# Appendix: Limits and scaling of the Hatsugai–Kohmoto model

## A.1 Green function and scaling variables

Take $H=\sum_k[\xi_k n_k+Un_{k\uparrow}n_{k\downarrow}]$, with $n_k=n_{k\uparrow}+n_{k\downarrow}$, $\xi_k=\varepsilon_k-\mu$ and $U>0$, in the grand-canonical ensemble and the thermodynamic limit. Frequencies are energies, $\omega\to\omega+i0$ gives the retarded function, and $T=0$ means $T\to0$.

The operators $c_{k\sigma}(1-n_{k\bar\sigma})$ and $c_{k\sigma}n_{k\bar\sigma}$, with $\bar\sigma$ the opposite spin, obey $[O,H]=EO$ with $E=\xi_k$ and $\xi_k+U$. Their anticommutators with $c^\dagger_{k\sigma}$ are $1-n_{k\bar\sigma}$ and $n_{k\bar\sigma}$. With $\nu=\langle n_k\rangle$, spin symmetry gives

$$G(k,\omega)=\frac{1-\nu/2}{\omega-\xi_k}+\frac{\nu/2}{\omega-\xi_k-U}.\tag{1}$$

The band has width $W=2D$ and a density of states per site and spin $\rho(x)=(2/\pi)\sqrt{1-x^2}$, where $x=\varepsilon/D\in[-1,1]$. The four energies leave three ratios,

$$u=\frac UW,\qquad t=\frac{k_BT}{D},\qquad m=\frac{\mu-U/2}{D},$$

which fix the density per site $n$ and the dimensionless compressibility $\kappa=D\,\partial n/\partial\mu$.

With $y=x-m$, the empty, singly and doubly occupied states of one momentum have relative weights $e^{y/t}$, $2e^{u/t}$ and $e^{-y/t}$. Hence

$$\nu=1-\frac{\sinh(y/t)}{\cosh(y/t)+e^{u/t}}=f(y-\lambda)+f(y+\lambda),\tag{2}$$

where $f(z)=1/(e^{z/t}+1)$ and $\lambda=t\,\operatorname{arcosh}e^{u/t}$. The first crossover lies at $t\sim u$:

$$\lambda\simeq\begin{cases}u+t\ln2-\tfrac14te^{-2u/t},&t\ll u,\\ \sqrt{2ut}\,\bigl(1+u/(6t)\bigr),&t\gg u.\end{cases}$$

## A.2 Half filling

At $t>0$, $\nu-1$ is odd and decreasing in $y$, so $n=1$ requires $m=0$. The poles of (1) then fill two bands of width $W$ centred at $\pm U/2$. For $u>1$ these are separated by the temperature-independent gap $U-W$, and at $T=0$ every momentum is singly occupied: the state is a Mott insulator. Differentiating (2) gives

$$\kappa=2\int_{-1}^{1}\rho(x)\,[-f'(x-\lambda)]\,dx.\tag{3}$$

**Metal, $t\ll u$ and $t\ll1-u$.** The kernel has mean $u+t\ln2$ and variance $\pi^2t^2/3$. Expanding $\rho$ about $u$,

$$\kappa\simeq\frac4\pi\sqrt{1-u^2}\left[1-\frac{ut\ln2}{1-u^2}-\frac{(\pi^2/3+\ln^22)\,t^2}{2(1-u^2)^2}\right].\tag{4}$$

The linear term comes from the spin degeneracy of singly occupied momenta. At $u=0$ one has $\lambda=0$, and instead $\kappa\simeq(4/\pi)(1-\pi^2t^2/6)$.

**Critical region, $t\ll1$ and $\lvert1-u\rvert\ll1$.** The kernel samples the band edge, where $\rho(1-z)\simeq(2/\pi)\sqrt{2z}\,(1-z/4)$. With

$$F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{z^j\,dz}{e^{z-\eta}+1},\qquad\eta=\frac{1-u}{t}-\ln2,$$

integration by parts yields, at fixed $\eta$,

$$\kappa=\sqrt{\frac{8t}{\pi}}\left[F_{-1/2}(\eta)-\frac{3t}{8}F_{1/2}(\eta)+O(t^2)\right].\tag{5}$$

To leading order $\kappa/\sqrt t$ is a function of $(1-u)/t$; at $u=1$ it equals 0.596. The crossover out of the critical region therefore lies at $k_BT^*=\lvert U-W\rvert/2$. For $\eta\gg1$, (5) tends to $(4/\pi)\sqrt{2(1-u)}$ and joins (4).

**Insulator, $t\ll u-1$.** For $\lambda>1$ the kernel expands in exponentials, which integrate to modified Bessel functions:

$$\kappa=4\sum_{j\ge1}(-1)^{j+1}I_1(j/t)\,e^{-j\lambda/t}.$$

The first term gives $\kappa\simeq2I_1(1/t)e^{-u/t}$, with relative corrections of order $e^{-(u-1)/t}$. Thus

$$\kappa\simeq\begin{cases}\sqrt{2t/\pi}\;e^{-(u-1)/t}\,(1-3t/8),&t\ll1,\\ t^{-1}e^{-u/t}\,\bigl(1+1/(8t^2)\bigr),&1\ll t\ll u.\end{cases}\tag{6}$$

For $u\gg1$ the activation energy crosses over from $(U-W)/2$ to $U/2$ at $t\sim1$.

**High temperature, $t\gg\max(1,u)$.** Expanding (2) in $1/t$ and using $\int\rho x^2dx=1/4$,

$$\kappa=\frac1{2t}\left[1-\frac{u}{2t}-\frac1{16t^2}+O(t^{-3})\right].$$

The interaction enters one order before the bandwidth.

## A.3 Small doping

For $u>1$ let $\delta=1-n$ and $s=1-m-u$. At $T=0$ and $0<s\ll1$, holes occupy $1-s<x<1$, so

$$\delta\simeq\frac{4\sqrt2}{3\pi}s^{3/2}\left(1-\frac{3s}{20}\right).$$

For $t,\lvert s\rvert\ll1$ and $t\ll-m$, the edge expansion of (2) gives $\delta\simeq\sqrt{2/\pi}\,t^{3/2}F_{1/2}(s/t-\ln2)$. The holes cross over from degenerate to Boltzmann statistics at $t\sim\delta^{2/3}$.

## A.4 Zeros and the Luttinger count

Over a common denominator, (1) reads

$$DG=\frac{\omega/D-y-u(1-\nu)}{(\omega/D-y)^2-u^2}.$$

At $T=0$, $\nu$ is 2 for $y<-u$, 1 for $\lvert y\rvert<u$, and 0 for $y>u$. For $\nu=0$ or 2 the numerator cancels a pole. Singly occupied momenta have a zero at $\omega=\xi_k+U/2$; for $t\ll u-\lvert y\rvert$ its thermal shift is $(U/2)e^{-u/t}\sinh(y/t)$ to leading order.

Define the Luttinger count $n_L$ as twice the fraction of momenta with $G(k,0)>0$. By (2), $y+u(1-\nu)$ has the sign of $y$, so these momenta have $y<-u$ or $0<y<u$. At every temperature, therefore,

$$n_L=2[\Phi(m-u)+\Phi(m+u)-\Phi(m)],\tag{7}$$

where $\Phi(x)=\tfrac12+(x\sqrt{1-x^2}+\arcsin x)/\pi$ inside the band, 0 below it and 1 above it.

At $T=0$ the doubly and singly occupied fractions are $V_2=\Phi(m-u)$ and $V_1=\Phi(m+u)-V_2$. With $n=2V_2+V_1$,

$$n_L-n=\Phi(m+u)+\Phi(m-u)-2\Phi(m).$$

This vanishes at $m=0$. Its limits are:

- **Weak coupling, $u\ll1-\lvert m\rvert$:** $n_L-n=-2mu^2/(\pi\sqrt{1-m^2})+O(u^4)$.
- **Inside the gap, $\lvert m\rvert<u-1$:** $n=1$, but $n_L=2-2\Phi(m)$, which is $1-(4m/\pi)(1-m^2/6)$ through third order in $m$.
- **Strong coupling, $u\ge2$ and $0<n<1$:** here $m<-1$, so $\Phi(m)=0$ and $n_L=2n$.

## A.5 Numbers

Assume a model band with $W$ = 1 eV and the three assumed interactions below. At $T$ = 300 K, $t$ = 0.0517; the crossover $t=1$ lies at 5800 K. At half filling:

| $U$ (eV) | Regime | $T^*$ (K) | $\kappa$ from (3) | Asymptotic $\kappa$ |
|---|---|---|---|---|
| 0.5 | metal | 2900 | 1.065 | 1.066, from (4) |
| 1 | critical | 0 | 0.1325 | 0.1326, from (5) |
| 1.3 | insulator | 1740 | 5.367 × 10⁻⁴ | 5.374 × 10⁻⁴, from (6), $t\ll1$ |

Each asymptotic value lies within one percent of the integral.

The full integral (3) is compared in the figure with its leading critical, activated and high-temperature forms, as a function of $T$ at half filling for $W$ = 1 eV and $U$ = 0.5, 1 and 1.3 eV. On cooling, $\kappa$ levels off in the metal, falls as $\sqrt t$ at $u=1$ and vanishes exponentially in the insulator. Above the crossover $t=1$ at 5800 K, all three curves approach $1/(2t)$.

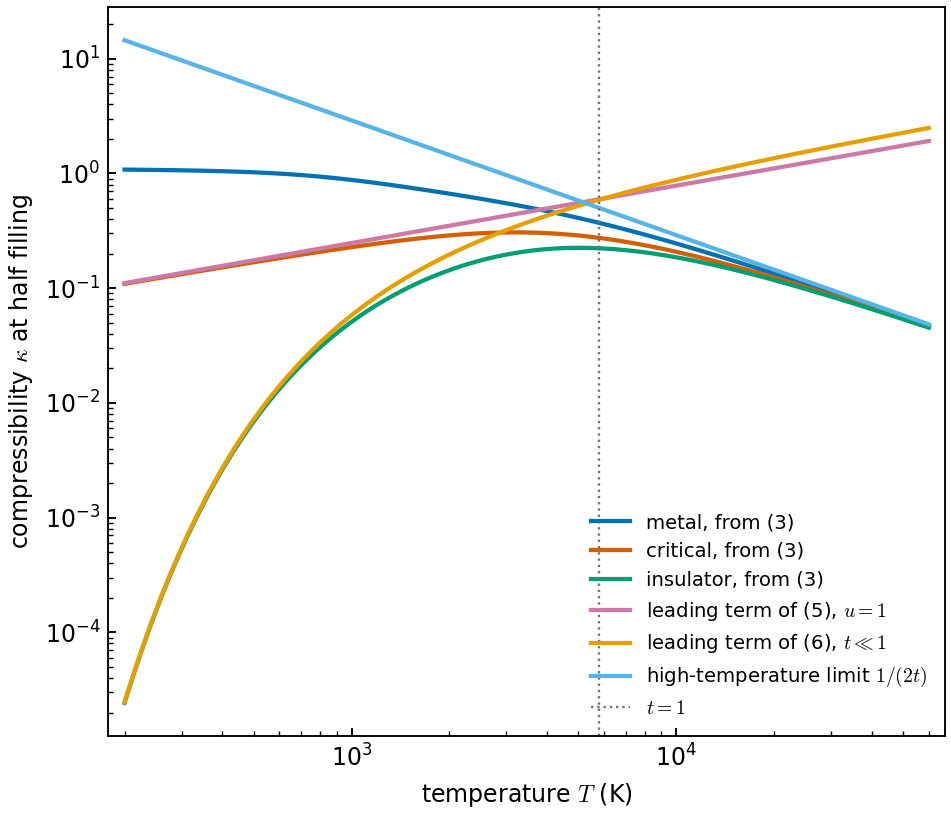

For $U$ = 0.5 eV and $\mu$ = 0.1 eV, so that $m$ = −0.300, the density is 0.679 at $T=0$ and 0.692 at 300 K. Equation (7) gives $n_L$ = 0.733 at both temperatures, larger than either density.